\section*{The BB1 composite pulse and the cancellation of pulse-area errors}

I work with two levels $|0\rangle$ and $|1\rangle$, without decay or dephasing, and with Pauli matrices for which $\sigma_z=|0\rangle\langle 0|-|1\rangle\langle 1|$. In the frame rotating with the drive, and in the rotating-wave approximation, my Hamiltonian is
\begin{equation}
H=\frac{\hbar}{2}\left(\Omega\,\sigma_\alpha+\Delta\,\sigma_z\right),\qquad
\sigma_\alpha=\sigma_x\cos\alpha+\sigma_y\sin\alpha .
\label{eq:H}
\end{equation}
Here $\alpha$ is the phase of the drive, $\Omega$ the Rabi frequency and $\Delta$ the drive frequency minus the transition frequency. I set $\Delta=0$ unless I say otherwise. The pulses are rectangular and follow each other without gaps.

The symbol $\beta_\alpha$ denotes a pulse of phase $\alpha$ and duration $\beta/\Omega_0$, where $\Omega_0$ is the nominal Rabi frequency. The atom sees $\Omega=\Omega_0(1+\epsilon)$, and I take the fractional amplitude error $\epsilon$ to be constant throughout a sequence. I list pulses in time order, while operators act from right to left. My target is the rotation made by an error-free pulse $\theta_0$, that is, area $\theta$ and phase zero, with $0<\theta<4\pi$.

\subsection*{Problem 1. The error of a single pulse}

Let $U$ be the target propagator and $V$ the actual one. Define the propagator fidelity $F=\frac12|\mathrm{Tr}(VU^\dagger)|$ and the infidelity $\mathcal I=1-F$. Relate $F$ to the overlap of final states, and find $\mathcal I$ for the single pulse $\theta_0$.

\paragraph{Solution.}
Since $\sigma_\alpha^2=1$, the pulse $\beta_\alpha$ has the propagator $R_\alpha(\beta(1+\epsilon))$, where
\begin{equation}
R_\alpha(\beta)=e^{-i\beta\sigma_\alpha/2}=\cos\frac{\beta}{2}-i\sigma_\alpha\sin\frac{\beta}{2}.
\label{eq:R}
\end{equation}
The target is $U=R_0(\theta)$. The error propagator $E=VU^\dagger$ is unitary with unit determinant, so I can write it with real coefficients as
\begin{equation}
E=e_0+i\,\mathbf e\cdot\boldsymbol\sigma,\qquad e_0^2+|\mathbf e|^2=1,\qquad F=|e_0| .
\label{eq:E}
\end{equation}
If the intended final state has the unit Bloch vector $\mathbf n$, its squared overlap with the actual final state is $e_0^2+(\mathbf e\cdot\mathbf n)^2$. Hence $F^2$ is a lower bound on this overlap for every initial state.

For the single pulse, $E=R_0(\theta\epsilon)$, and
\begin{equation}
\mathcal I_{\rm s}=1-\left|\cos\frac{\theta\epsilon}{2}\right|=\frac{\theta^2\epsilon^2}{8}+O(\epsilon^4).
\label{eq:single}
\end{equation}
At $\theta=\pi$ the leading term is $\pi^2\epsilon^2/8$.

\subsection*{Problem 2. A block that is the identity at zero error}

Follow $\theta_0$ by the block $\pi_\phi,\,2\pi_\psi,\,\pi_\phi$. Write the propagator $W$ of the block as a product of rotations whose angles are proportional to $\delta=\pi\epsilon$.

\paragraph{Solution.}
I split the nominal angle off each pulse with Eq.~\eqref{eq:R}:
\begin{equation}
R_\phi(\pi+\delta)=-i\sigma_\phi R_\phi(\delta),\qquad
R_\psi(2\pi+2\delta)=-R_\psi(2\delta).
\end{equation}
The three prefactors multiply to $(-i)^2(-1)=1$, and $\sigma_\phi$ commutes with $R_\phi(\delta)$. Therefore $W=R_\phi(\delta)\,\sigma_\phi R_\psi(2\delta)\sigma_\phi\,R_\phi(\delta)$. The anticommutator $\{\sigma_\phi,\sigma_\psi\}=2\cos(\phi-\psi)$ gives
\begin{equation}
\sigma_\phi\sigma_\psi\sigma_\phi=2\cos(\phi-\psi)\,\sigma_\phi-\sigma_\psi=\sigma_{2\phi-\psi}.
\end{equation}
The two outer pulses thus reflect the axis of the middle pulse in their own axis. With $\chi=2\phi-\psi$ I obtain
\begin{equation}
W=R_\phi(\delta)\,R_\chi(2\delta)\,R_\phi(\delta),\qquad E=W\,R_0(\theta\epsilon).
\label{eq:W}
\end{equation}
The second relation follows from $V=WR_0(\theta\epsilon)R_0(\theta)$. At $\epsilon=0$ the block is the identity for any $\phi$ and $\psi$, so both phases are free for cancelling the error.

\subsection*{Problem 3. The phases that cancel the first order}

Choose $\phi$ and $\psi$ so that $E$ has no term linear in $\epsilon$.

\paragraph{Solution.}
Expanding the four factors of $E$ in Eq.~\eqref{eq:W}, I find
\begin{equation}
E=1-\frac{i\epsilon}{2}\left(\theta\,\sigma_x+2\pi\sigma_\phi+2\pi\sigma_\chi\right)+O(\epsilon^2).
\end{equation}
The bracket vanishes when its $y$ and $x$ components do:
\begin{equation}
\sin\phi+\sin\chi=0,\qquad \cos\phi+\cos\chi=-\frac{\theta}{2\pi}.
\end{equation}
Modulo $2\pi$, the first condition allows $\chi=\phi+\pi$ or $\chi=-\phi$. The former makes the sum of the cosines zero, which contradicts $\theta>0$. The latter gives
\begin{equation}
\psi=3\phi,\qquad \phi=\arccos(-k),\qquad k=\frac{\theta}{4\pi}.
\label{eq:phases}
\end{equation}
These phases define the BB1 sequence $\theta_0,\,\pi_\phi,\,2\pi_{3\phi},\,\pi_\phi$. I have chosen the root with $\sin\phi=\sqrt{1-k^2}>0$. The other root, $-\phi$, replaces $E$ by $\sigma_xE\sigma_x$ and has the same fidelity.

\subsection*{Problem 4. The second order cancels as well}

Find $W$ in closed form for the phases \eqref{eq:phases}. Show that $E-1$ starts at third order, and give that term.

\paragraph{Solution.}
I split the middle axis into parts along and across the outer axis:
\begin{equation}
\sigma_{-\phi}=\cos2\phi\;\sigma_\phi+\sigma_\perp .
\end{equation}
The remainder $\sigma_\perp$ anticommutes with $\sigma_\phi$, so that $R_\phi(\delta)\sigma_\perp R_\phi(\delta)=\sigma_\perp$. Inserting $R_{-\phi}(2\delta)=\cos\delta-i\sigma_{-\phi}\sin\delta$ into Eq.~\eqref{eq:W} gives
\begin{equation}
\begin{aligned}
W&=\cos\delta\,R_\phi(2\delta)-i\sin\delta\left[\cos2\phi\;\sigma_\phi R_\phi(2\delta)+\sigma_\perp\right]\\
&=\cos^2\delta-\cos2\phi\,\sin^2\delta
-i\sin\delta\left\{\sigma_{-\phi}+\left[\cos\delta-(1-\cos\delta)\cos2\phi\right]\sigma_\phi\right\}.
\end{aligned}
\end{equation}
With $\cos2\phi=2k^2-1$ and $\sigma_\phi+\sigma_{-\phi}=-2k\sigma_x$, this becomes
\begin{equation}
W=1-2k^2\sin^2\delta+2ik\sin\delta\left[\sigma_x+k(1-\cos\delta)\,\sigma_\phi\right].
\label{eq:Wclosed}
\end{equation}

Since $\theta\epsilon=4k\delta$, complete compensation would require $W$ to equal $R_0(-4k\delta)=\cos2k\delta+i\sigma_x\sin2k\delta$. I therefore examine the difference $D=W-R_0(-4k\delta)$. The coefficients of $1$, $i\sigma_x$ and $i\sigma_\phi$ in $D$ are, in this order,
\begin{equation}
\begin{aligned}
1-2k^2\sin^2\delta-\cos2k\delta&=O(\delta^4),\\
2k\sin\delta-\sin2k\delta&=\tfrac13k(4k^2-1)\,\delta^3+O(\delta^5),\\
2k^2\sin\delta\,(1-\cos\delta)&=k^2\delta^3+O(\delta^5).
\end{aligned}
\end{equation}
Now $E=1+DR_0(4k\delta)$ and $\sigma_\phi=-k\sigma_x+\sqrt{1-k^2}\,\sigma_y$, so
\begin{equation}
E=1+i\delta^3\left[-\frac{k(1-k^2)}{3}\,\sigma_x+k^2\sqrt{1-k^2}\,\sigma_y\right]+O(\delta^4).
\label{eq:third}
\end{equation}
Both the first and the second order are absent.

I can trace the loss of the second order to the symmetry of the block. The product for $W$ in Eq.~\eqref{eq:W} reads the same in both directions, so $W(-\delta)=W(\delta)^{-1}$, and $\ln W$ is odd in $\delta$ near $\delta=0$. Thus $\ln W=2ik\delta\,\sigma_x+O(\delta^3)$. The linear term is the negative of the exponent of $R_0(4k\delta)$ and commutes with it, so no quadratic term arises in the product.

\subsection*{Problem 5. The remaining infidelity}

Find the leading infidelity of BB1 for general $\theta$. For $\theta=\pi$, find the infidelity over the range $|\epsilon|\le1$ and compare it with that of the single pulse.

\paragraph{Solution.}
Multiplying Eq.~\eqref{eq:Wclosed} by $R_0(4k\delta)$ and taking half the trace, I get
\begin{equation}
e_0=(1-2k^2\sin^2\delta)\cos2k\delta+2k\sin\delta\left[1-k^2(1-\cos\delta)\right]\sin2k\delta ,
\label{eq:e0}
\end{equation}
which is even in $\delta$. By Eq.~\eqref{eq:E}, $\mathcal I=1-\sqrt{1-|\mathbf e|^2}=\frac12|\mathbf e|^2+O(|\mathbf e|^4)$. Equation~\eqref{eq:third} gives $|\mathbf e|^2$ the leading term $\delta^6\left[k^2(1-k^2)^2/9+k^4(1-k^2)\right]$. Evenness excludes a seventh-order term, and so
\begin{equation}
\mathcal I_{\rm BB1}=\frac{k^2(1-k^2)(1+8k^2)}{18}\,\pi^6\epsilon^6+O(\epsilon^8).
\end{equation}
For $\theta=\pi$ I have $k=1/4$, and the comparison with Eq.~\eqref{eq:single} reads
\begin{equation}
\boxed{\;\mathcal I_{\rm s}=\frac{\pi^2\epsilon^2}{8}+O(\epsilon^4),\qquad
\mathcal I_{\rm BB1}=\frac{5\pi^6\epsilon^6}{2^{10}}+O(\epsilon^8).\;}
\label{eq:main}
\end{equation}

To go beyond the leading term I put $k=1/4$ and $x=\pi\epsilon/2$ in Eq.~\eqref{eq:e0} and turn the products into sums:
\begin{equation}
\begin{aligned}
e_0&=\frac{15+\cos4x}{16}\cos x+\frac{30\sin2x+\sin4x}{64}\sin x\\
&=\frac{150\cos x-25\cos3x+3\cos5x}{128}.
\end{aligned}
\label{eq:fourier}
\end{equation}
The identity $16\sin^5x=10\sin x-5\sin3x+\sin5x$ then gives $de_0/dx=-\frac{15}{8}\sin^5x$. Hence $e_0$ falls monotonically from $1$ at $\epsilon=0$ to $0$ at $|\epsilon|=1$, and in this range I may drop the modulus in $F$. The substitution $v=1-\cos t$ yields
\begin{equation}
\mathcal I_{\rm BB1}=\frac{15}{8}\int_0^{|x|}\sin^5t\,dt
=\frac{15}{8}\int_0^{y}v^2(2-v)^2\,dv
=\frac52y^3-\frac{15}{8}y^4+\frac38y^5 ,
\label{eq:poly}
\end{equation}
where $y=1-\cos x$ is the infidelity $\mathcal I_{\rm s}$ of the single $\pi$ pulse.

Since $\sin t\le t$, the term $5\pi^6\epsilon^6/2^{10}$ is an upper bound on $\mathcal I_{\rm BB1}$ throughout $|\epsilon|\le1$. Moreover,
\begin{equation}
\mathcal I_{\rm s}-\mathcal I_{\rm BB1}=\frac18\,y(1-y)(2-y)(4+6y-3y^2)
\end{equation}
is positive for $0<y<1$. BB1 therefore has the lower infidelity for every $0<|\epsilon|<1$.

In the plot below I show both exact infidelities against $|\epsilon|$ for $\theta=\pi$ and $\Delta=0$, together with the leading BB1 term of Eq.~\eqref{eq:main}. On the logarithmic axes the slope at small error is $2$ for the single pulse and $6$ for BB1, so the gain grows rapidly as the error shrinks. At large error the BB1 curve bends away below its leading term and meets the single-pulse curve at $|\epsilon|=1$, where both infidelities equal $1$.

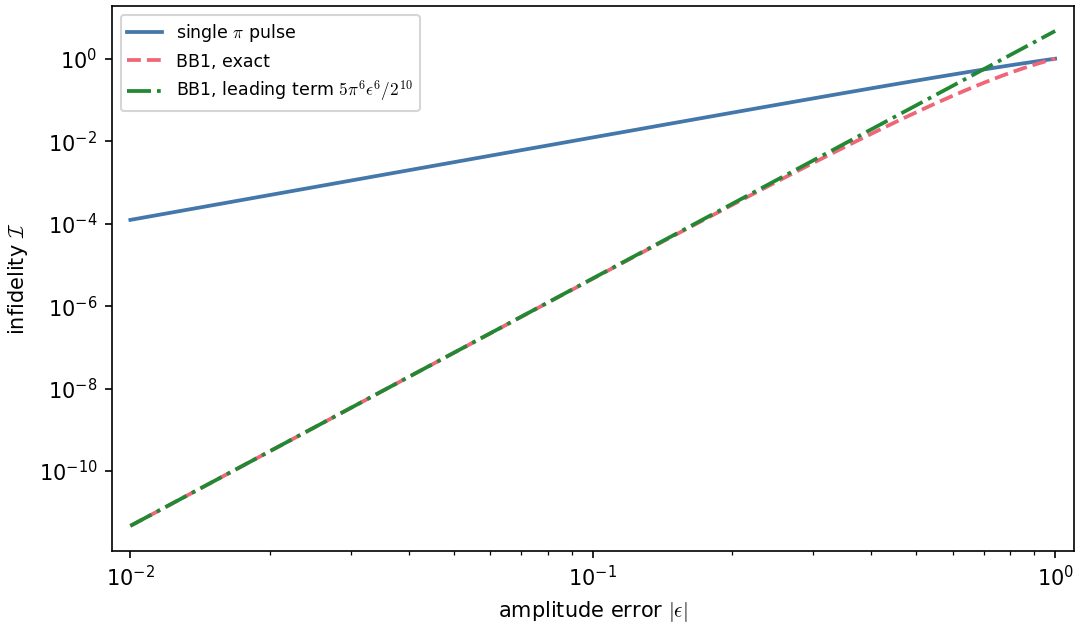

\subsection*{Problem 6. A detuning is not cancelled}

Set $\epsilon=0$ and $\theta=\pi$, and allow a constant detuning $f=\Delta/\Omega_0$. Find the leading infidelity of the single pulse and of BB1.

\paragraph{Solution.}
By Eq.~\eqref{eq:H}, the generator of a pulse is now $\sigma_\alpha+f\sigma_z$, whose square is $1+f^2$. The rotation angle therefore changes at second order, and the propagator of $\beta_\alpha$ is
\begin{equation}
\cos\frac\beta2-i(\sigma_\alpha+f\sigma_z)\sin\frac\beta2+O(f^2).
\end{equation}
The $2\pi$ pulse is $-1+O(f^2)$, so the block is $W=(\sigma_\phi+f\sigma_z)^2+O(f^2)=1+O(f^2)$. With or without the block I then have $V=-i(\sigma_x+f\sigma_z)+O(f^2)$. Multiplying by $U^\dagger=i\sigma_x$ gives $E=1+if\sigma_y+O(f^2)$, and both schemes have
\begin{equation}
\mathcal I_\Delta=\frac{\Delta^2}{2\Omega_0^2}+O(f^3).
\label{eq:det}
\end{equation}

\subsection*{Problem 7. Cs atoms in a tweezer array}

Model each Cs atom in an array of optical tweezers as a two-level system at rest, obeying Eq.~\eqref{eq:H}. A two-photon Raman drive is to apply a $\pi$ rotation to all atoms at once. Take $\Omega$ proportional to the product of the two field amplitudes, let both fields share one beam profile, and let the drive itself cause no shift of the transition.

The drive intensity $S$ is constant in time but varies from site to site. Assume a Gaussian distribution with mean $S_0$ and relative standard deviation $s=0.05$, and assume $\Omega_0/2\pi=250$ kHz at $S_0$. All parameters in this problem are assumed, and the results are those of the model.

(a) Find the phases, the durations and the mean infidelities, also for the assumed spreads $s=0.02$ and $s=0.10$.

(b) Find the fraction of sites with an infidelity below $\mathcal I_*=0.0001$ at $s=0.05$.

(c) Let the trapping light shift the transition in proportion to its intensity, by an assumed 2 kHz on average, with an assumed relative standard deviation of 0.05 between tweezers. The drive is tuned to the mean shifted resonance. Compare the resulting infidelity with that left by the drive spread.

\paragraph{Solution.}
(a) Each field amplitude scales as $\sqrt S$, so $\Omega=\Omega_0S/S_0$. The error $\epsilon=S/S_0-1$ is thus Gaussian with zero mean and standard deviation $s$. Equation~\eqref{eq:phases} gives $\phi=104.48^\circ$ and $3\phi=313.43^\circ$. These phases do not depend on $\epsilon$, so one sequence serves all sites. The single pulse lasts $\pi/\Omega_0=2\ \mu\mathrm{s}$, and BB1 lasts $5\pi/\Omega_0=10\ \mu\mathrm{s}$.

I average $1-e_0$ in place of $1-|e_0|$. The two agree for $|\epsilon|\le1$ and differ by at most $2$ elsewhere. A mean therefore changes by at most $2\,\mathrm{erfc}[1/(\sqrt2\,s)]$, which is $3.0 \times 10^{-23}$ for the widest of the three spreads. The Gaussian average of each harmonic is $\langle\cos nx\rangle=e^{-n^2a}$ with $a=\pi^2s^2/8$. Equations~\eqref{eq:single} and \eqref{eq:fourier} then give
\begin{equation}
\begin{aligned}
\langle\mathcal I_{\rm s}\rangle&=1-e^{-a}=\frac{\pi^2s^2}{8}+O(s^4),\\
\langle\mathcal I_{\rm BB1}\rangle&=1-\frac{150e^{-a}-25e^{-9a}+3e^{-25a}}{128}=\frac{75\pi^6s^6}{2^{10}}+O(s^8).
\end{aligned}
\label{eq:means}
\end{equation}
The leading BB1 term is $15$ times the value of Eq.~\eqref{eq:main} at $\epsilon=s$, because $\langle\epsilon^6\rangle=15s^6$. From the closed forms in Eq.~\eqref{eq:means} I obtain the following means and their ratio, with the leading BB1 term listed for comparison.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $\langle\mathcal I_{\rm s}\rangle$ & $\langle\mathcal I_{\rm BB1}\rangle$ & $75\pi^6s^6/2^{10}$ & $\langle\mathcal I_{\rm s}\rangle/\langle\mathcal I_{\rm BB1}\rangle$\\
\hline
$0.02$ & $4.93 \times 10^{-4}$ & $4.49 \times 10^{-9}$ & $4.51 \times 10^{-9}$ & $1.10 \times 10^{5}$\\
$0.05$ & $0.00308$ & $1.07 \times 10^{-6}$ & $1.10 \times 10^{-6}$ & $2880$\\
$0.10$ & $0.0123$ & $6.33 \times 10^{-5}$ & $7.04 \times 10^{-5}$ & $194$\\
\hline
\end{tabular}
\end{center}

For small $s$ the ratio approaches $128/(75\pi^4s^4)$, so the gain grows as the spread narrows.

(b) Both infidelities increase with $|\epsilon|$ on $|\epsilon|\le1$. A site in this range meets the target when
\begin{equation}
|\epsilon|<\epsilon_*=\frac2\pi\arccos(1-y_*).
\end{equation}
For the single pulse $y_*=\mathcal I_*$, which gives $\epsilon_*=0.00900$. For BB1 I set the polynomial in Eq.~\eqref{eq:poly} equal to $\mathcal I_*$ and find $y_*=0.0345$ and $\epsilon_*=0.168$. The fraction of sites inside the window is $\mathrm{erf}[\epsilon_*/(\sqrt2\,s)]$. At $s=0.05$ it is $14.3\,\%$ for the single pulse and $99.92\,\%$ for BB1.

(c) The spread of trap intensities produces detunings with zero mean and $\Delta_{\rm rms}/2\pi=100$ Hz. I evaluate each error with the other set to zero. To leading order, Eq.~\eqref{eq:det} gives
\begin{equation}
\langle\mathcal I_\Delta\rangle=\frac{\Delta_{\rm rms}^2}{2\Omega_0^2}=8.0 \times 10^{-8}
\end{equation}
for either scheme. This is smaller than the BB1 residual at $s=0.05$, and the two become equal at $\Delta_{\rm rms}=\Omega_0\sqrt{2\langle\mathcal I_{\rm BB1}\rangle}$, that is, at $\Delta_{\rm rms}/2\pi=366$ Hz. In this model array, BB1 lowers the mean infidelity due to the spread of drive intensities from $0.00308$ to $1.07 \times 10^{-6}$, takes five times as long as the single pulse, and leaves the leading error due to the spread of trap intensities unchanged.